## Friedrichs extension and the KLMN theorem

### Premises and conventions

Let $\mathcal H$ be a complex Hilbert space whose inner product $\langle\phi,\psi\rangle$ is linear in $\psi$. A *form* $q$ is a Hermitian sesquilinear map on a dense subspace $Q(q)\subset\mathcal H$, with $q[\psi]=q(\psi,\psi)$. It is semibounded if $q[\psi]\ge\gamma\|\psi\|^2$ for some real $\gamma$. Its form inner product and norm are

$$(\phi,\psi)_q=q(\phi,\psi)+(1-\gamma)\langle\phi,\psi\rangle,\qquad \|\psi\|_q^2=(\psi,\psi)_q\ge\|\psi\|^2 .$$

Replacing $\gamma$ by a smaller lower bound $\gamma'$ gives an equivalent norm, since the new squared norm lies between $\|\psi\|_q^2$ and $(1+\gamma-\gamma')\|\psi\|_q^2$. The form is *closed* if $Q(q)$ is complete in $\|\cdot\|_q$.

For operators, $A\subset B$ means that $B$ extends $A$. If both are self-adjoint, then $A\subset B$ implies $B=B^*\subset A^*=A$, so $A=B$.

### Step 1: a closed form defines a self-adjoint operator

**Proposition.** Let $q$ be closed with lower bound $\gamma$. There is a unique self-adjoint $A$ with $D(A)\subset Q(q)$ and
$$q(\phi,\psi)=\langle\phi,A\psi\rangle\qquad(\phi\in Q(q),\ \psi\in D(A)). \tag{1}$$
Moreover, if $\psi\in Q(q)$ and some $\eta\in\mathcal H$ satisfies $q(\phi,\psi)=\langle\phi,\eta\rangle$ for all $\phi\in Q(q)$, then $\psi\in D(A)$ and $A\psi=\eta$.

*Proof.* Fix $f\in\mathcal H$. Because $|\langle f,\phi\rangle|\le\|f\|\,\|\phi\|_q$, the Riesz theorem in the Hilbert space $Q(q)$ gives a unique $Bf\in Q(q)$ with
$$(\phi,Bf)_q=\langle\phi,f\rangle\qquad(\phi\in Q(q)). \tag{2}$$
Setting $\phi=Bf$ gives $\|Bf\|_q^2\le\|Bf\|_q\|f\|$, so $B$ is bounded. Setting $\phi=Bg$ gives $\langle Bg,f\rangle=(Bg,Bf)_q$. Exchanging $f$ and $g$ and conjugating gives $\langle g,Bf\rangle=(Bg,Bf)_q$. Hence $B$ is self-adjoint. If $Bf=0$, then (2) makes $f$ orthogonal to the dense set $Q(q)$, so $f=0$. An injective bounded self-adjoint operator has a self-adjoint inverse, and therefore
$$A=B^{-1}+\gamma-1$$
is self-adjoint. For $\psi=Bf$, equation (2) reads $q(\phi,\psi)+(1-\gamma)\langle\phi,\psi\rangle=\langle\phi,(A+1-\gamma)\psi\rangle$, which is (1).

If $q(\phi,\psi)=\langle\phi,\eta\rangle$ for all $\phi$, then $(\phi,\psi)_q=\langle\phi,\eta+(1-\gamma)\psi\rangle$. By (2), $\psi=B(\eta+(1-\gamma)\psi)$, so $\psi\in D(A)$ and $A\psi=\eta$. Any self-adjoint $A'$ with property (1) thus satisfies $A'\subset A$, whence $A'=A$. $\square$

The domain $D(A)=\operatorname{ran}B$ is dense in $Q(q)$ in the form norm: if $(\phi,Bf)_q=0$ for all $f$, then $\langle\phi,f\rangle=0$ for all $f$, and $\phi=0$. Consequently
$$\inf\operatorname{spec}A=\inf_{\psi\in Q(q),\,\|\psi\|=1}q[\psi]. \tag{3}$$

### Step 2: the Friedrichs extension

Let $S$ be symmetric on a dense domain $\mathcal D$, with $\langle\phi,S\phi\rangle\ge\gamma\|\phi\|^2$. Put $s(\phi,\psi)=\langle\phi,S\psi\rangle$ on $\mathcal D$.

**The form can be closed inside $\mathcal H$.** Let $\phi_n\in\mathcal D$ be Cauchy in $\|\cdot\|_s$, with $\|\phi_n\|\to0$. For every $m$,
$$\|\phi_n\|_s^2=(\phi_n,\phi_n-\phi_m)_s+\langle(S+1-\gamma)\phi_n,\phi_m\rangle .$$
Let $C$ bound all $\|\phi_n\|_s$. For given $\varepsilon>0$ and $n,m$ large enough, the first term is at most $C\varepsilon$ in modulus. At fixed $n$ the second vanishes as $m\to\infty$. Thus $\|\phi_n\|_s\to0$.

Two Cauchy sequences with the same limit in $\mathcal H$ therefore define the same element of the completion. Let $Q_F$ be the set of limits in $\mathcal H$ of form-Cauchy sequences from $\mathcal D$, and let $\bar s$ be the continuous extension of $s$ to $Q_F$. This form is closed and has lower bound $\gamma$. Step 1 assigns to it a self-adjoint operator $S_F$, the *Friedrichs extension*.

**Theorem 1.** $S_F$ extends $S$, has the same largest lower bound as $S$, and is the unique self-adjoint extension of $S$ with domain inside $Q_F$. Its domain is
$$D(S_F)=Q_F\cap D(S^*). \tag{4}$$

*Proof.* Let $\phi\in\mathcal D$ and $\psi\in Q_F$, and let $\psi_n\in\mathcal D$ converge to $\psi$ in the form norm. Then
$$\bar s(\phi,\psi)=\lim_n\langle\phi,S\psi_n\rangle=\lim_n\langle S\phi,\psi_n\rangle=\langle S\phi,\psi\rangle. \tag{5}$$
If also $\psi\in D(S^*)$, the right side is $\langle\phi,S^*\psi\rangle$. Both $\bar s(\phi,\psi)$ and $\langle\phi,S^*\psi\rangle$ are form-continuous in $\phi$, so their equality extends from $\mathcal D$ to $Q_F$. Step 1 gives $\psi\in D(S_F)$ and $S_F\psi=S^*\psi$. Since $\mathcal D\subset Q_F\cap D(S^*)$ and $S^*=S$ on $\mathcal D$, this shows $S\subset S_F$. A self-adjoint extension of $S$ is a restriction of $S^*$, so $D(S_F)\subset D(S^*)$, which completes (4).

Let $T$ be any self-adjoint extension of $S$ with $D(T)\subset Q_F$. Then $T\subset S^*$, so $D(T)\subset Q_F\cap D(S^*)=D(S_F)$ and $T\subset S_F$. Hence $T=S_F$. Finally, $\mathcal D$ is form-dense in $Q_F$, so the infimum in (3) equals the infimum of $\langle\phi,S\phi\rangle$ over unit vectors of $\mathcal D$. $\square$

If $A$ is already self-adjoint and semibounded, its Friedrichs extension is $A$ itself. Its closed form, denoted $q_A$, is the closure of $\langle\phi,A\psi\rangle$ on $D(A)$.

### Step 3: the Friedrichs extension has the highest levels

Let $T$ be any semibounded self-adjoint extension of $S$. Because $\mathcal D\subset D(T)$ and the two forms agree on $\mathcal D$, closing them gives
$$Q_F\subset Q(q_T),\qquad q_T[\psi]=\bar s[\psi]\quad(\psi\in Q_F).$$
Define the min–max values
$$\mu_n(T)=\inf_{\substack{M\subset Q(q_T)\\ \dim M=n}}\ \max_{\psi\in M,\,\|\psi\|=1}q_T[\psi].$$
For $S_F$ the infimum runs over fewer subspaces with the same form values. Therefore
$$\mu_n(T)\le\mu_n(S_F). \tag{6}$$
When both spectra are discrete, the min–max theorem identifies $\mu_n$ with the $n$th eigenvalue counted with multiplicity. Each eigenvalue of $S_F$ is then at least the eigenvalue of $T$ with the same number.

### Step 4: the KLMN theorem

**Theorem 2.** Let $A$ be self-adjoint with lower bound $\gamma$. Let $v$ be a Hermitian form on $Q(q_A)$ such that, for constants $0\le a<1$ and real $b$,
$$|v[\psi]|\le a\,q_A[\psi]+b\|\psi\|^2. \tag{7}$$
Then $q=q_A+v$ is closed on $Q(q_A)$. It defines a unique self-adjoint $H$ in the sense of Step 1, and $H\ge\gamma'$ with $\gamma'=(1-a)\gamma-b$.

*Proof.* From (7), $q[\psi]\ge(1-a)q_A[\psi]-b\|\psi\|^2\ge\gamma'\|\psi\|^2$. The form norm of $q$ built with $\gamma'$ satisfies
$$\|\psi\|_q^2\ge(1-a)\big(q_A[\psi]-\gamma\|\psi\|^2\big)+\|\psi\|^2\ge(1-a)\|\psi\|_{q_A}^2 .$$
The upper half of (7) gives
$$\|\psi\|_q^2\le(1+a)\big(q_A[\psi]-\gamma\|\psi\|^2\big)+\big(1+2a\gamma+2b\big)\|\psi\|^2\le\big(1+a+2|a\gamma+b|\big)\|\psi\|_{q_A}^2 .$$
The norms are equivalent. Completeness of $Q(q_A)$ in one implies completeness in the other, and Step 1 applies to $q$. $\square$

### Step 5: an attractive delta potential on the line

Take $q_A[\psi]=\frac{\hbar^2}{2m}\|\psi'\|^2$ on $H^1(\mathbb R)$, the functions in $L^2$ with weak derivative in $L^2$. Here $m>0$ is the mass. The potential $-\lambda\delta(x)$, $\lambda>0$, is defined by the form $v[\psi]=-\lambda|\psi(0)|^2$.

Functions in $H^1(\mathbb R)$ are continuous and vanish at infinity, so
$$|\psi(0)|^2=2\,\mathrm{Re}\int_{-\infty}^0\bar\psi\psi'\,dx=-2\,\mathrm{Re}\int_0^\infty\bar\psi\psi'\,dx .$$
The average of the two expressions and the Cauchy–Schwarz inequality give
$$|\psi(0)|^2\le\int_{-\infty}^{\infty}|\psi||\psi'|\,dx\le\|\psi\|\,\|\psi'\|. \tag{8}$$
For every $a>0$, completing a square yields
$$\lambda\|\psi\|\|\psi'\|\le a\,\frac{\hbar^2}{2m}\|\psi'\|^2+\frac{m\lambda^2}{2a\hbar^2}\|\psi\|^2. \tag{9}$$
Any $a$ between 0 and 1 satisfies (7), so Theorem 2 defines $H$. Inequality (9) with $a=1$, inserted into the form of this same $H$, gives
$$H\ge-\frac{m\lambda^2}{2\hbar^2}. \tag{10}$$
The function $\psi=e^{-k|x|}$ with $k=m\lambda/\hbar^2$ has $\|\psi\|^2=1/k$ and $\|\psi'\|^2=k$. Its form value per unit norm is $\hbar^2k^2/2m-\lambda k=-m\lambda^2/2\hbar^2$. The bound is attained, so (10) gives the ground energy.

### Step 6: Dirichlet and Neumann films

A film of thickness $L$ occupies $I=(-L/2,L/2)$ along its normal. Let
$$S=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}\quad\text{on}\quad\mathcal D=C_c^\infty(I).$$
The form is $\frac{\hbar^2}{2m}\|\phi'\|^2$, and its closure has domain $H_0^1(I)$, the functions in $H^1(I)$ that vanish at both faces. The adjoint $S^*$ acts by the same differential expression on $H^2(I)$. By (4), $S_F$ has domain $H^2(I)\cap H_0^1(I)$: it is the **Dirichlet** operator.

The same expression $\frac{\hbar^2}{2m}\|\psi'\|^2$ is also closed on all of $H^1(I)$. Let $T$ be its operator and $\psi\in D(T)$. Testing (1) with $\phi\in C_c^\infty(I)$ gives $\psi\in H^2(I)$ and $T\psi=-\hbar^2\psi''/2m$. Testing with general $\phi\in H^1(I)$ then leaves $[\bar\phi\psi']_{-L/2}^{L/2}=0$. The face values of $\phi$ are arbitrary, so $\psi'(\pm L/2)=0$. Conversely, every $\psi\in H^2(I)$ with these conditions satisfies (1). This is the **Neumann** operator, another extension of $S$.

The complete sets $\sin[n\pi(x/L+1/2)]$ and $\cos[(n-1)\pi(x/L+1/2)]$, $n=1,2,\dots$, are the respective eigenfunctions, with
$$E_n^D=\frac{\hbar^2\pi^2n^2}{2mL^2},\qquad E_n^N=\frac{\hbar^2\pi^2(n-1)^2}{2mL^2}. \tag{11}$$
They obey (6). The largest lower bound of $S$ is $E_1^D>0$. The Friedrichs extension keeps it, while the Neumann extension lowers it to zero.

**A delta sheet in the film.** Add $-\lambda\delta(x)$ at the midplane. A function in $H_0^1(I)$, continued by zero, lies in $H^1(\mathbb R)$, so (8)–(10) hold for the Dirichlet film. For $\psi\in H^1(I)$ use the weight $g(x)=1-2|x|/L$, which is 1 at the midplane and 0 at the faces. Integrating $(g|\psi|^2)'$ over each half and averaging gives
$$|\psi(0)|^2=\frac1L\|\psi\|^2-\mathrm{Re}\int_I\operatorname{sgn}(x)\,g\,\bar\psi\psi'\,dx\le\frac1L\|\psi\|^2+\|\psi\|\|\psi'\|. \tag{12}$$
With (9), condition (7) holds for any $0<a<1$, now with $b=\lambda/L+m\lambda^2/(2a\hbar^2)$. Theorem 2 defines both operators. Letting $a\to1$ in the form bounds gives
$$H_D\ge-\frac{m\lambda^2}{2\hbar^2},\qquad H_N\ge-\frac{m\lambda^2}{2\hbar^2}-\frac{\lambda}{L}. \tag{13}$$

Bounded sets of $H^1(I)$ are precompact in $L^2(I)$ by Rellich's theorem. Hence $B$ in Step 1 is compact and the spectra are discrete. Integration by parts in (1) on the two halves keeps the face conditions and gives the midplane condition
$$\psi'(0^+)-\psi'(0^-)=-\frac{2m\lambda}{\hbar^2}\psi(0). \tag{14}$$

For a negative level write $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$. The forms are invariant under $x\to-x$, so eigenfunctions can be chosen even or odd. An odd one is proportional to $\sinh\kappa x$, which cannot satisfy either face condition. The even ones are $\cosh\kappa(L/2-|x|)$ for Neumann and $\sinh\kappa(L/2-|x|)$ for Dirichlet. With $y=\kappa L/2$ and $\beta=m\lambda L/(2\hbar^2)$, (14) becomes
$$y\tanh y=\beta\ \ (\text{Neumann}),\qquad y\coth y=\beta\ \ (\text{Dirichlet}). \tag{15}$$
The first left side increases from 0 to infinity, so the Neumann film has one negative level for every $\lambda>0$. The second has derivative $(\sinh y\cosh y-y)/\sinh^2y>0$ and increases from 1 to infinity. The Dirichlet film has one negative level if $\beta>1$ and none otherwise.

Since $\tanh y<1<\coth y$, the roots satisfy $y_D<\beta<y_N$ when $\beta>1$. The line energy (10) corresponds to $y=\beta$, and therefore
$$E_N<-\frac{m\lambda^2}{2\hbar^2}<E_D. \tag{16}$$

### Numerical illustration: a silicon film

Consider a silicon film of thickness 5 nm. The model treats one parabolic conduction band at zero in-plane wavevector, with energy measured from the bulk conduction-band edge. The mass normal to the film is assumed to be 0.9 electron masses, and the midplane sheet has an assumed strength $\lambda=$ 0.05 eV nm. These values give $\beta=$ 1.48, so both films have a negative level. The roots of (15) are $y_N=$ 1.60 and $y_D=$ 1.25.

| Quantity | Neumann (meV) | Dirichlet (meV) |
|---|---:|---:|
| Lowest level without sheet, (11) | 0 | 16.7 |
| Lowest level with sheet, (15) | −17.4 | −10.7 |
| Lower bound with sheet, (13) | −24.8 | −14.8 |

The compiled band gap of bulk silicon is 1.12 eV at 300 K (Wing 2021). If the valence edge is assumed to stay at its bulk position, the Dirichlet condition without the sheet widens the model film's gap by 1.49 percent of this value, and the Neumann condition leaves it unchanged. With the sheet, the Dirichlet level lies 6.72 meV above the Neumann level.

The Dirichlet and Neumann levels approach the line energy (10) from opposite sides as the film thickens. The curves show the lowest level with the sheet against $L$, with the mass held at 0.9 electron masses and $\lambda$ at 0.05 eV nm. Towards thinner films the Dirichlet level rises to zero, which it reaches at $\beta=1$, or $L=$ 3.39 nm, while the Neumann level moves further down.

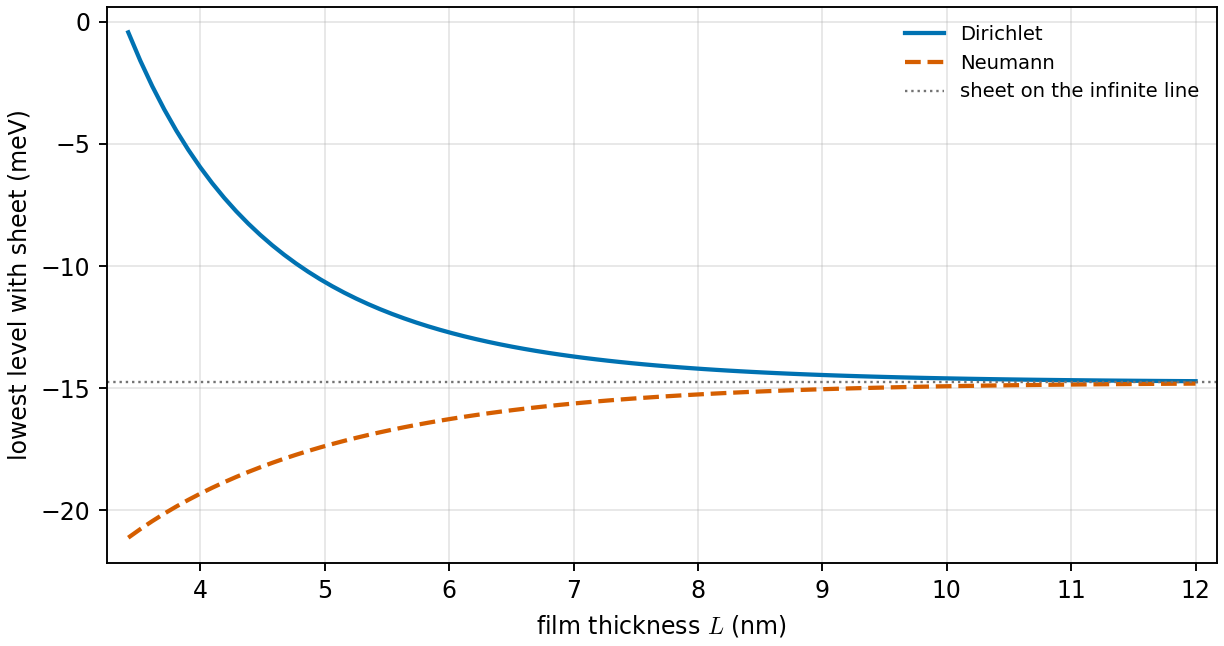

